Dear Clara,

For the d series of atomic hydrogen in your process plasma, the quantum-defect condition $\nu=n-\mu$ with $\mu=0$ gives levels at $n=3,4,5,\dots$. If the condition is applied without its premise $\nu>l$, it also gives $n=1$ and $n=2$, and the lowest d level comes out far too deep. Below are the wrong argument, the sign that betrays it, and the repair.

## Conventions

I use atomic units and treat an isolated atom with a fixed nucleus, without relativistic terms. The energy is counted from the ionisation threshold, $E=-1/(2\nu^2)$ with $\nu>0$. Outside the ion core the radial function $u(r)$ obeys

$$u''+\left[-\frac{l(l+1)}{r^2}+\frac{2}{r}-\frac{1}{\nu^2}\right]u=0 .$$

Two solutions $f$ and $g$ form the Coulomb pair, with $W(f,g)=fg'-f'g=2/\pi$. Above threshold, with wave number $k$, this is the Wronskian of waves with amplitudes $\sqrt{2/(\pi k)}\,\sin$ and $-\sqrt{2/(\pi k)}\,\cos$; below threshold I keep the same value. The core enters through the quantum defect $\mu$: outside it, up to a constant factor,

$$u=f\cos\pi\mu-g\sin\pi\mu .$$

For hydrogen the Coulomb equation holds down to $r=0$, and $u$ must be regular there. With $f$ the regular member of the pair, this means $\mu=0$.

## The attempt, which is wrong

> **Wrong from here to the end of this quotation.**
>
> At large $r$ the growing exponential enters $f$ with the coefficient $K\sin\beta$ and $g$ with $-K\cos\beta$, where $\beta=\pi(\nu-l)$ and $K$ is a finite positive factor for every $\nu>0$.
>
> The growing part of $u$ is therefore
> $$K(\sin\beta\cos\pi\mu+\cos\beta\sin\pi\mu)=(-1)^lK\sin\pi(\nu+\mu).$$
>
> A bound state needs this to vanish, so $\nu=n-\mu$ with any integer $n$ that makes $\nu$ positive.
>
> For hydrogen, $\mu=0$ and $\nu=1,2,3,\dots$ for every $l$. The lowest d level ($l=2$) has $n=1$ and lies at $-\tfrac12$ hartree, which is −13.6 eV.

## The symptom

The electron in a d state moves in the effective potential

$$V(r)=\frac{3}{r^2}-\frac1r .$$

Setting $V'(r)=0$ gives $r=6$, and the minimum is $V(6)=-\tfrac1{12}$ hartree, or −2.27 eV.

Multiply the radial equation by $u$ and integrate by parts. For a bound d function of hydrogen the boundary terms vanish, because $u$ behaves as $r^3$ at the origin and decays at large $r$. The result is

$$E=\frac{\int_0^\infty\left[\tfrac12u'^2+V(r)u^2\right]dr}{\int_0^\infty u^2\,dr}\;\ge\;-\frac1{12}.$$

No bound level can lie below the minimum of its effective potential. Compare the energies $-1/(2n^2)$ with that bound:

| $n$ | energy (eV) | position relative to the minimum of $V$ |
|---|---|---|
| 1 | −13.6 | below |
| 2 | −3.40 | below |
| 3 | −1.51 | above |
| 4 | −0.850 | above |

The first two entries cannot be d levels.

## The faulty line

The fault is the phrase "$K$ is a finite positive factor for every $\nu>0$". The pair contains the square root of

$$A=\prod_{j=1}^{l}\left(1-\frac{j^2}{\nu^2}\right).$$

For $\nu>l$ every factor is positive. For $l=2$,

$$A=\left(1-\frac1{\nu^2}\right)\left(1-\frac4{\nu^2}\right),$$

which vanishes at $\nu=2$, is negative for $1<\nu<2$, vanishes again at $\nu=1$ and is positive below that. The regular function is $f=A^{1/2}f^0$, where $f^0$ is a real solution that does not vanish identically. At $\nu=1$ and $\nu=2$ the function $f$ is therefore zero at every $r$. Its growing part does vanish there, but so does everything else, and a function that is zero everywhere is not a state.

## The mended derivation

**The regular solution.** Let the order $l$ become a continuous parameter $\lambda$, and let $M$ be Kummer's function. Define

$$f^0_\lambda=\frac{(2r)^{\lambda+1}}{\Gamma(2\lambda+2)}\,e^{-r/\nu}\,M\!\left(\lambda+1-\nu,\,2\lambda+2,\,\frac{2r}{\nu}\right),$$

$$A_\lambda=\frac{\Gamma(\nu+\lambda+1)}{\nu^{2\lambda+1}\,\Gamma(\nu-\lambda)} .$$

At $\lambda=l$ the second expression is the product $A$ above. The radial equation is unchanged under $\lambda\to-\lambda-1$, so $f^0_{-\lambda-1}$ is also a solution. Moreover $A_{-\lambda-1}=1/A_\lambda$.

**The premise.** From here on $\nu>l$, and $\lambda$ stays close to $l$. Then $A_\lambda>0$ for real $\lambda$, and the functions

$$f_\lambda=A_\lambda^{1/2}f^0_\lambda,\qquad \bar f_\lambda=A_\lambda^{-1/2}f^0_{-\lambda-1}$$

are real. The second member of the pair is

$$g_\lambda=\frac{f_\lambda\cos2\pi\lambda+\bar f_\lambda}{\sin2\pi\lambda},\qquad g=\lim_{\lambda\to l}g_\lambda .$$

The limit exists. At $\lambda=l$ the first $2l+1$ terms of the series for $f^0_{-l-1}$ vanish through $1/\Gamma$, and the rest sums to $-A f^0_l$. Hence $\bar f_l=-f_l$, and the numerator vanishes together with the denominator.

**The Wronskian.** The part of $g_\lambda$ proportional to $f_\lambda$ drops out, and the factors $A_\lambda^{\pm1/2}$ cancel. The Wronskian does not depend on $r$, so the leading powers at small $r$ determine it:

$$W(f^0_\lambda,f^0_{-\lambda-1})=-\frac{2(2\lambda+1)}{\Gamma(2\lambda+2)\,\Gamma(-2\lambda)}=\frac2\pi\sin2\pi\lambda .$$

Division by $\sin2\pi\lambda$ gives $W(f,g)=2/\pi$, as required.

**The growing exponential.** For large positive $z$,

$$M(a,b,z)\sim\frac{\Gamma(b)}{\Gamma(a)}\,e^z z^{a-b}$$

when $a$ is not zero or a negative integer. With $z=2r/\nu$ this gives

$$f^0_\lambda\sim\frac{\nu^{\lambda+1}}{\Gamma(\lambda+1-\nu)}\left(\frac{2r}{\nu}\right)^{-\nu}e^{r/\nu}.$$

The reflection formula turns the reciprocal gamma function into a sine:

$$\frac1{\Gamma(\lambda+1-\nu)}=\frac{\Gamma(\nu-\lambda)\,\sin\pi(\nu-\lambda)}{\pi}.$$

Multiply by $A_\lambda^{1/2}$ and collect the factors. In units of $(2r/\nu)^{-\nu}e^{r/\nu}$, the growing part of $f_\lambda$ has the coefficient

$$K_\lambda\sin\pi(\nu-\lambda),\qquad K_\lambda=\frac{\sqrt{\nu\,\Gamma(\nu+\lambda+1)\,\Gamma(\nu-\lambda)}}{\pi}.$$

The exchange $\lambda\to-\lambda-1$ leaves $K_\lambda$ unchanged, so the coefficient in $\bar f_\lambda$ is $-K_\lambda\sin\pi(\nu+\lambda)$. Write $\beta_\lambda=\pi(\nu-\lambda)$ and expand

$$\sin\pi(\nu+\lambda)=\sin\beta_\lambda\cos2\pi\lambda+\cos\beta_\lambda\sin2\pi\lambda .$$

In $g_\lambda$ the terms with $\sin\beta_\lambda$ cancel and $-K_\lambda\cos\beta_\lambda$ remains. The asymptotic form is uniform on a small circle of complex $\lambda$ around $l$, so by Cauchy's integral formula it also holds at the centre. With $K=K_l$ and $\beta=\pi(\nu-l)$ the coefficients are

$$f:\;K\sin\beta,\qquad g:\;-K\cos\beta\qquad(\nu>l).$$

**The bound-state condition.** The growing part of $u=f\cos\pi\mu-g\sin\pi\mu$ is

$$K\sin(\beta+\pi\mu)=(-1)^lK\sin\pi(\nu+\mu).$$

Since $\nu>l$, both gamma functions in $K$ have positive arguments and $K$ is finite and positive. The growing part vanishes if and only if the sine does:

$$\boxed{\;\nu=n-\mu,\quad n\ \text{integer},\quad n-\mu>l\;}$$

If $\mu$ depends on energy, its value at the level itself belongs in this equation.

**A model with a core.** Take a d series with an assumed quantum defect of 0.4. The smallest integer allowed by $n-\mu>2$ is $n=3$. It gives $\nu=$ 2.60 and a level at −2.01 eV. The integer $n=2$ would give $\nu=$ 1.60, where $A=$ −0.343. The square root is then imaginary and the premise fails, so this derivation makes no statement about a level there.

## Hydrogen below $\nu=l$

For hydrogen the gap can be closed without the square root. The regular solution is $f^0$ itself, real for every $\nu>0$, and its growing coefficient is

$$\frac{\nu^{l+1}}{\Gamma(l+1-\nu)} .$$

This is positive for $0<\nu<l+1$, so no bound state exists there. For $l=2$ and $\nu=1$, one of the two false levels, the solution grows as $f^0\sim e^r/(2r)$.

The coefficient vanishes when $l+1-\nu$ is zero or a negative integer, that is, at $\nu=l+1,l+2,\dots$. At these points $M$ is a polynomial and $f^0$ decays. The hydrogen series therefore begins at $n=l+1$, in agreement with the boxed condition at $\mu=0$.

The plot below shows the growing coefficient of $f^0$ against $\nu$ for the d series, $l=2$. At the false levels $\nu=1$ and $\nu=2$ the curve is well above zero, so the solution grows there. Its first zero is at $\nu=3$, the lowest true d level, and the next is at $\nu=4$.

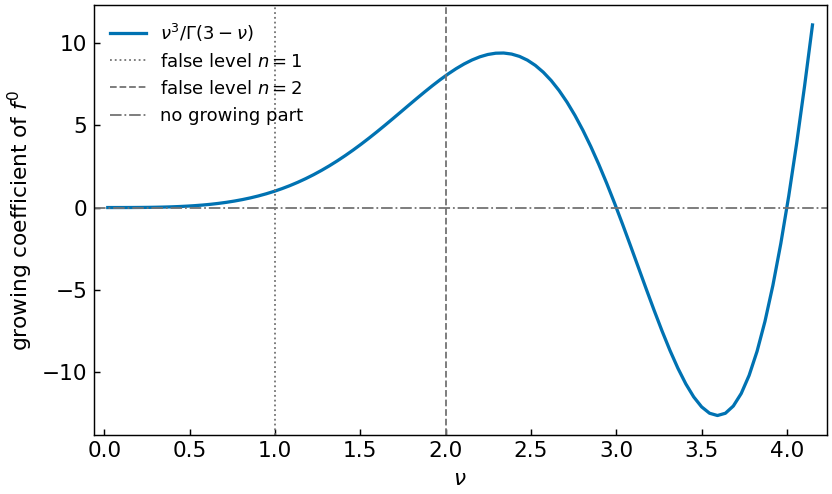

## The size of the error

For the lowest d level of hydrogen:

- Wrong: $n=1$, $E=-\tfrac12$ hartree, or −13.6 eV.
- Right: $n=3$, $E=-\tfrac1{18}$ hartree, or −1.51 eV.
- Wrong minus right: $-\tfrac49$ hartree, or −12.1 eV.

The binding energy is too large by a factor of 9, and the series has two levels too many. For photoionisation from the lowest d level, the wrong result puts the threshold at a vacuum wavelength of 91.1 nm, the right one at 820 nm.

For general $l\ge1$ the same slip adds the $l$ levels $n=1,\dots,l$ and makes the lowest binding energy too large by the factor $(l+1)^2$. For $l=0$ the product $A$ is 1 and the slip does no harm.

Yours,
Henrik